QUESTION

A ray map T is a bijection of the rays of a complex Hilbert space that preserves orthogonality in both directions.
(a) Show that T carries orthonormal bases to orthonormal bases.
(b) Show that in dimension at least 3 T preserves every transition probability.
(c) Deduce that T is induced by a unitary or an antiunitary operator (Uhlhorn's theorem).
(d) Show that the conclusion fails in dimension 2.
(e) Illustrate the difference between two and three dimensions with a photon in three silica waveguides.

PREMISES AND CONVENTIONS

H is a separable complex Hilbert space of dimension d. In parts (a) to (c), d ≥ 3, and d may be countably infinite. The inner product ⟨x,y⟩ is linear in y. The ray of x ≠ 0 is [x] = {cx : c ≠ 0}. The transition probability is

p([x],[y]) = |⟨x,y⟩|² / (‖x‖² ‖y‖²).

Two rays are orthogonal when p = 0. The hypothesis on the bijection T is

p(R,S) = 0 ⇔ p(TR,TS) = 0 for all rays R, S.

An antiunitary operator V is an additive bijection of H with V(cx) = c̄ Vx and ⟨Vx,Vy⟩ equal to the complex conjugate of ⟨x,y⟩.

Gleason's theorem is used in this form. Let d ≥ 3, and let f be a nonnegative function on rays whose values add up to 1 on the rays of every orthonormal basis. Then there is a positive operator ρ of trace 1 with f([r]) = ⟨r,ρr⟩ for every unit vector r.

SOLUTION

(a) Bases go to bases [3 marks]

Let R₁, R₂, … be the rays of an orthonormal basis. Their images TRₖ are mutually orthogonal by hypothesis. Suppose that some ray S′ were orthogonal to all of them. Since T is surjective, S′ = TS for some ray S. The reverse direction of the hypothesis makes S orthogonal to every Rₖ, which is impossible because the Rₖ come from a basis. Hence unit vectors chosen from the rays TRₖ form an orthonormal basis.

(b) Transition probabilities are preserved [5 marks]

Fix a ray Q with unit vector q, and define

f(R) = p(TR,TQ).

Then f ≥ 0. For the rays Rₖ of any orthonormal basis, part (a) supplies an orthonormal basis of unit vectors gₖ in TRₖ. With a unit vector q′ in TQ, Parseval's identity gives

Σₖ f(Rₖ) = Σₖ |⟨gₖ,q′⟩|² = ‖q′‖² = 1.

Gleason's theorem applies because d ≥ 3, so f([r]) = ⟨r,ρr⟩ for unit r.

Next, ρ is identified. Since f(Q) = p(TQ,TQ) = 1, we have ⟨q,ρq⟩ = 1. Complete q to an orthonormal basis q, q₂, q₃, …. The trace condition reads

1 = ⟨q,ρq⟩ + Σₖ≥₂ ⟨qₖ,ρqₖ⟩ = 1 + Σₖ≥₂ ⟨qₖ,ρqₖ⟩.

Every term of the last sum is nonnegative, so every term vanishes. Thus ‖ρ^(1/2) qₖ‖² = 0 and ρqₖ = 0 for k ≥ 2. Self-adjointness gives ⟨qₖ,ρq⟩ = ⟨ρqₖ,q⟩ = 0, so ρq is a multiple of q, and ⟨q,ρq⟩ = 1 makes it q itself. Therefore ρ is the projector onto q, and for every unit vector r

p(T[r],TQ) = ⟨r,ρr⟩ = |⟨q,r⟩|² = p([r],Q).

Since Q was arbitrary, T preserves all transition probabilities.

(c) The operator behind T [8 marks]

Step 1: fixing a frame. Let e₁, e₂, … be an orthonormal basis of H and fₖ a unit vector in T[eₖ]. By (a) the fₖ form an orthonormal basis. For k ≥ 2 the ray [e₁+eₖ] has transition probability 1/2 with [e₁] and with [eₖ], and 0 with the other basis rays. By (b) its image has the same probabilities with the [fⱼ], so

T[e₁+eₖ] = [f₁+ωₖfₖ], |ωₖ| = 1.

Let W be the unitary operator with We₁ = f₁ and Weₖ = ωₖfₖ for k ≥ 2. The ray map S = W⁻¹T preserves p and fixes every [eₖ] and every [e₁+eₖ].

Step 2: moduli and real parts. Take x with x₁ = 1, where xₖ = ⟨eₖ,x⟩, and let S[x] = [y]. Comparison with [e₁] gives |y₁|²/‖y‖² = 1/‖x‖² ≠ 0, so y can be scaled to y₁ = 1. Then ‖y‖ = ‖x‖. Comparison with [eₖ] gives |yₖ| = |xₖ|, and comparison with [e₁+eₖ] gives |1+yₖ|² = |1+xₖ|². Because

|1+xₖ|² = 1 + |xₖ|² + 2 Re xₖ,

it follows that Re yₖ = Re xₖ.

Step 3: imaginary parts. Apply Step 2 to e₁+ieₖ. Its image has zero real part and unit modulus in component k, and no component outside 1 and k. Hence

S[e₁+ieₖ] = [e₁+iεₖeₖ], εₖ = +1 or −1.

For a general x with x₁ = 1,

|⟨e₁+ieₖ,x⟩|² = |1−ixₖ|² = 1 + |xₖ|² + 2 Im xₖ,
|⟨e₁+iεₖeₖ,y⟩|² = |1−iεₖyₖ|² = 1 + |yₖ|² + 2εₖ Im yₖ.

The norms of the vectors agree in pairs, so the two lines are equal by preservation of p. Hence Im yₖ = εₖ Im xₖ.

Step 4: one common sign. Let j ≠ k with j, k ≥ 2. By Steps 2 and 3, S fixes the ray of v = e₁+eⱼ+eₖ, and it sends the ray of u = e₁+ieⱼ+ieₖ to that of u′ = e₁+iεⱼeⱼ+iεₖeₖ. Since ‖u‖ = ‖u′‖, preservation of p requires

|⟨v,u⟩|² = |1+2i|² = 5 = |⟨v,u′⟩|² = 1 + (εⱼ+εₖ)².

So (εⱼ+εₖ)² = 4 and εⱼ = εₖ. All signs equal one value ε.

Let K be the identity if ε = +1, and complex conjugation of the components in the basis eₖ if ε = −1. Then S[x] = [Kx] whenever x₁ = 1. It also holds whenever x₁ ≠ 0, because [x] = [x/x₁] and [K(x/x₁)] = [Kx].

Step 5: vectors with x₁ = 0. Let x be such a unit vector and S[x] = [z] with ‖z‖ = 1. Orthogonality to [e₁] is preserved, so z₁ = 0. By Step 4, S[e₁+x] = [e₁+Kx]. Since p([x],[e₁+x]) = 1/2,

1/2 = |⟨z,e₁+Kx⟩|²/2 = |⟨z,Kx⟩|²/2.

Thus |⟨z,Kx⟩| = 1 for two unit vectors, and the equality case of the Cauchy–Schwarz inequality gives [z] = [Kx].

Conclusion. For every x ≠ 0,

T[x] = [Vx], V = WK.

V is unitary for ε = +1 and antiunitary for ε = −1. This proves Uhlhorn's theorem.

(d) Failure in dimension 2 [5 marks]

For d = 2 each ray corresponds to one unit vector n in three-dimensional real space, through the projector (1+n·σ)/2 with the Pauli matrices σ. The trace of the product of two such projectors is

p(n,m) = (1+n·m)/2.

So p = 0 exactly when m = −n. A bijection T of the sphere with T(−n) = −T(n) therefore preserves orthogonality. Conversely, if T(m) = −T(n) = T(−n), injectivity gives m = −n, so orthogonality is preserved in both directions. Every bijection that commutes with the antipodal map meets the hypothesis.

Such a bijection need not preserve p. For a unit vector c = (c₁,c₂) and a real number χ, define

F: (c₁,c₂) → (c₁, c₂ exp(iχw²)), w = |c₁|²−|c₂|².

A common phase of c passes through F, so F acts on rays. It leaves the moduli unchanged, so replacing χ by −χ gives its inverse. The ray orthogonal to [c] is that of (−c̄₂,c̄₁), for which w changes sign and w² does not. F thus multiplies the second component of both vectors by the same phase factor, and they stay orthogonal. The inverse has the same form, so orthogonality is preserved in both directions.

Now take a = (1,1)/√2 with w = 0, and b = (2,1)/√5 with w = 3/5. Before the map p = 9/10. After it

p₂ = |2+exp(9iχ/25)|²/10 = [5+4 cos(9χ/25)]/10.

This differs from 9/10 unless 9χ/25 is a multiple of 2π. Unitary and antiunitary operators preserve p, so for all other χ neither kind induces F.

(e) Three-path photonic qutrit [4 marks]

One photon occupies three silica waveguides, with amplitudes (c₁,c₂,c₃) and ‖c‖ = 1. In a lossless model chip a controller receives the classical description of a requested state. It prepares that state with an extra phase χw² on path 2, where again w = |c₁|²−|c₂|². This table from requested to prepared rays extends F to three paths, and it is again a bijection, with inverse χ → −χ.

The phase comes from a segment of length L = 2 mm at vacuum wavelength λ = 1550 nm. The effective index of path 2 is raised there by w²Δn, with an assumed Δn = 5 × 10⁻⁴. With phase advance counted as positive,

χ = 2πΔn L/λ = 4.05 rad.

Paths 1 and 2 alone. With c₃ = 0 part (d) applies, and all orthogonal pairs within these two paths stay orthogonal. The transition probability between a and b nevertheless changes from 9/10 to

p₂ = [5+4 cos(9χ/25)]/10 = 0.544.

All three paths. F changes a transition probability, so by (b) it cannot preserve orthogonality in both directions on the three-path rays. A pair that shows this is

g = (1,1,1)/√3, with w = 0,
h = (1,−2,1)/√6, with w = −1/2.

Before the map ⟨g,h⟩ = (1−2+1)/√18 = 0. After it

⟨Fg,Fh⟩ = [2−2 exp(iχ/4)]/√18,
p₃ = 16 sin²(χ/8)/18 = (8/9) sin²(χ/8) = 0.209.

In this model a photon requested in state h therefore passes the projective test for the prepared state Fg with probability 0.209, whereas the requested states g and h give 0. The same phase rule respects orthogonality on two paths and violates it on three.

The transition probability after F is plotted against the segment length L for the pairs a, b and g, h and for the orthogonal two-path pair b, b′ with b′ = (−1,2)/√5, at fixed λ = 1550 nm and Δn = 5 × 10⁻⁴. As L grows from zero, the value for a, b falls from 9/10, while that for b, b′ stays at 0. The three-path pair g, h also starts at 0, but its value rises with L, so its orthogonality is lost.

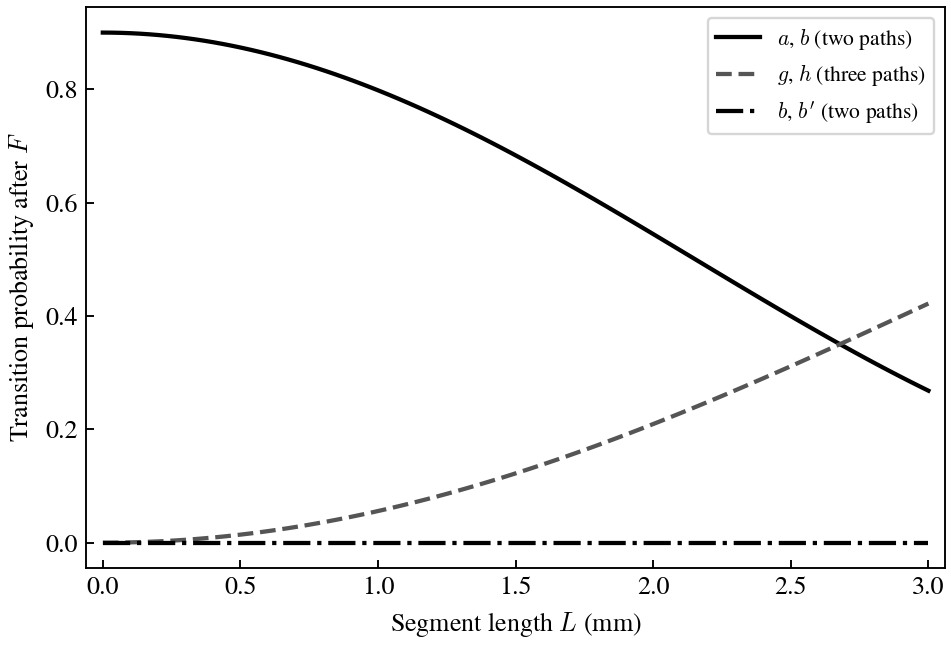

